## Does the polish really average over the orbit?

The spin limit for an orbital polisher rests on a time average over complete cycles. I want to know what is left over when the polish stops partway through one.

**Setup.** The pad translates on a circle of radius $\rho$ at angular rate $\omega_o>0$ without rotating. The wafer, of radius $R$, spins at $\Omega\neq\omega_o$ about its fixed centre. Counterclockwise is positive. I take Preston's law, removal rate proportional to pressure times relative speed, with pressure and coefficient uniform and constant. Both rates hold their values from start to stop, and the pad covers the whole wafer.

A wafer point at radius $r$ and wafer-fixed azimuth $\theta$ has velocity $i\Omega r e^{i(\theta+\Omega t)}$ in complex notation. Every pad point has velocity $i\omega_o\rho e^{i\omega_o t}$. With

$$u=\frac{\Omega r}{\omega_o\rho},\qquad \delta=\omega_o-\Omega,\qquad \psi=\delta t-\theta,$$

the relative speed is

$$|v|=\omega_o\rho\sqrt{1+u^2-2u\cos\psi}.$$

At the centre $u=0$ and the speed is $\omega_o\rho$. Dividing by that and expanding through $u^2$ gives

$$\frac{|v|}{\omega_o\rho}-1=-u\cos\psi+\frac{u^2}{4}-\frac{u^2}{4}\cos2\psi .$$

**Where the assumption enters.** Here. Averaging over complete cycles of $\psi$ removes both cosines and leaves an excess $u^2/4$ relative to the centre. At the edge this is $\left(\Omega R/2\omega_o\rho\right)^2$, so a small tolerance $\varepsilon$ requires

$$\frac{|\Omega|}{\omega_o}\le 2\,\frac{\rho}{R}\sqrt{\varepsilon}.$$

The term I discarded is linear in $u$, while the term I kept is quadratic. The discarded one therefore deserves a look precisely when $u$ is small.

## Dropping it

For a polish lasting from $t=0$ to $T$, the two averages are

$$\overline{\cos\psi}=\frac{\sin(\delta T/2)}{\delta T/2}\cos\!\left(\frac{\delta T}{2}-\theta\right),$$

$$\overline{\cos2\psi}=\frac{\sin(\delta T)}{\delta T}\cos(\delta T-2\theta).$$

The first correction to the relative removal is therefore

$$\Delta E=-u\,\frac{\sin(\delta T/2)}{\delta T/2}\cos\!\left(\frac{\delta T}{2}-\theta\right),\qquad |\Delta E|\le\frac{2|u|}{|\delta| T}.$$

The second harmonic is bounded by $u^2/(4|\delta|T)$, which is $|u|/8$ times the bound on the first.

The shape is worth noting. Since $u\propto r$, $\Delta E$ is proportional to $r\cos(\theta-\delta T/2)$, a linear function of position on the wafer. The complete-cycle term is a bowl; the leftover is a wedge. One edge gains what the opposite edge loses, so the wedge contributes up to $4|u|/(|\delta|T)$ from edge to edge.

For the spin limit I take the worst azimuth and the worst stopping phase:

$$\frac{u^2}{4}+\frac{2|u|}{|\delta|T}\le\varepsilon .$$

Setting $|u|=2\sqrt\varepsilon-\eta$ at the edge and keeping first order in $1/(|\delta|T)$ gives $\sqrt\varepsilon\,\eta=4\sqrt\varepsilon/(|\delta|T)$. Hence

$$\frac{|\Omega|}{\omega_o}\le\frac{\rho}{R}\left(2\sqrt\varepsilon-\frac{4}{|\delta|T}\right),$$

with $\delta$ evaluated at the uncorrected limit, because its own shift enters at second order.

## Size in this setting

I use a 200 mm wafer, a 16 mm orbit radius and 600 rpm, and set the task at $\varepsilon$ = 0.01 and $T$ = 60 s. I let the wafer spin in the same sense as the orbit, which makes $|\delta|$ smaller and the bound larger than for the opposite sense.

| Quantity | Value |
|---|---|
| Uncorrected spin limit | 19.2 rpm |
| Cycles of $\psi$ during the polish | 580.8 |
| Bound on the wedge at the edge | 1.10 × 10⁻⁴ |
| The same, as a share of $\varepsilon$ | 1.10 % |
| Reduction of the spin limit | 0.105 rpm |

The bound assumes the worst stopping phase. For the stated duration and the uncorrected limiting spin, the first-harmonic amplitude is 6.44 × 10⁻⁵, or 0.644 % of the tolerance. Here the complete-cycle assumption costs little.

The relative size of the correction is what I would carry to another recipe. At the uncorrected limit, the wedge bound divided by the bowl is

$$\frac{2|u|/(|\delta|T)}{u^2/4}=\frac{8}{|u||\delta|T}=\frac{4}{\sqrt\varepsilon\,|\delta|T}.$$

At fixed $|\delta|T$, tightening the tolerance makes the wedge matter more. For the present rates and tolerance, the bound equals the bowl at a duration of 0.658 s.

The polish duration $T$ is varied up to the 60 s of the task, with the 200 mm wafer, the 16 mm orbit radius, the orbital rate of 600 rpm and the wafer spin of 19.2 rpm held fixed. The wedge bound at the edge falls as $1/T$, while the bowl stays at $\varepsilon$ = 0.01. To the left of their crossing the bound exceeds the bowl; by the end of the full polish it lies far below.

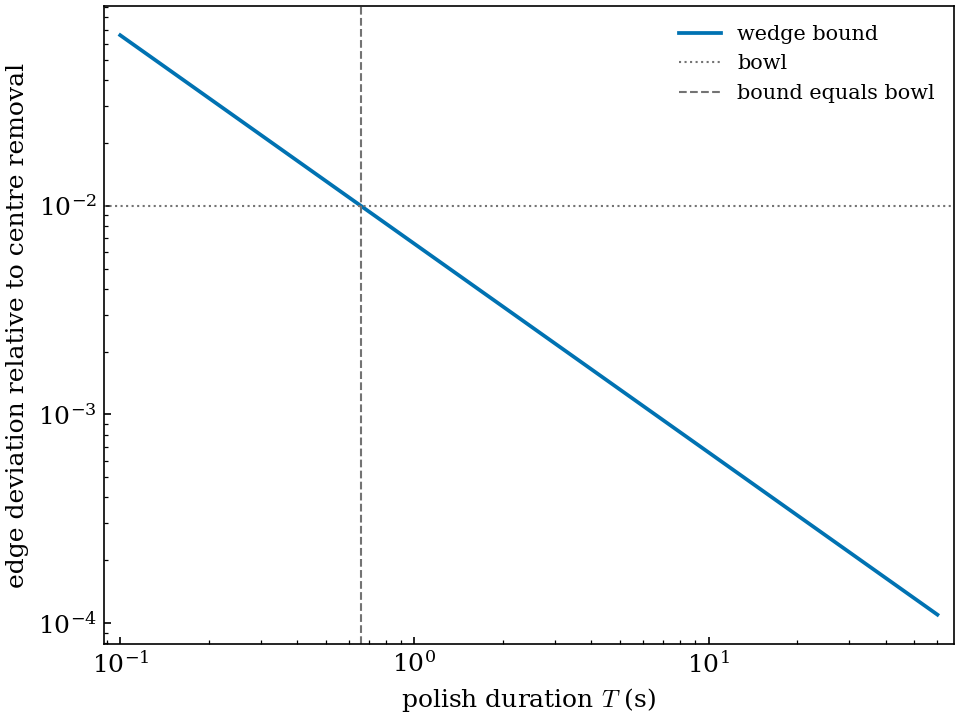

There is also a way to remove the wedge altogether. The full speed, before any expansion, has period $2\pi$ in $\psi$, and $\delta$ does not depend on $r$. If $|\delta|T=2\pi m$ with $m$ a positive whole number, every point on the wafer completes whole cycles and the incomplete-cycle correction vanishes to all orders in $u$. In this setting, the permitted stopping times are 0.103 s apart.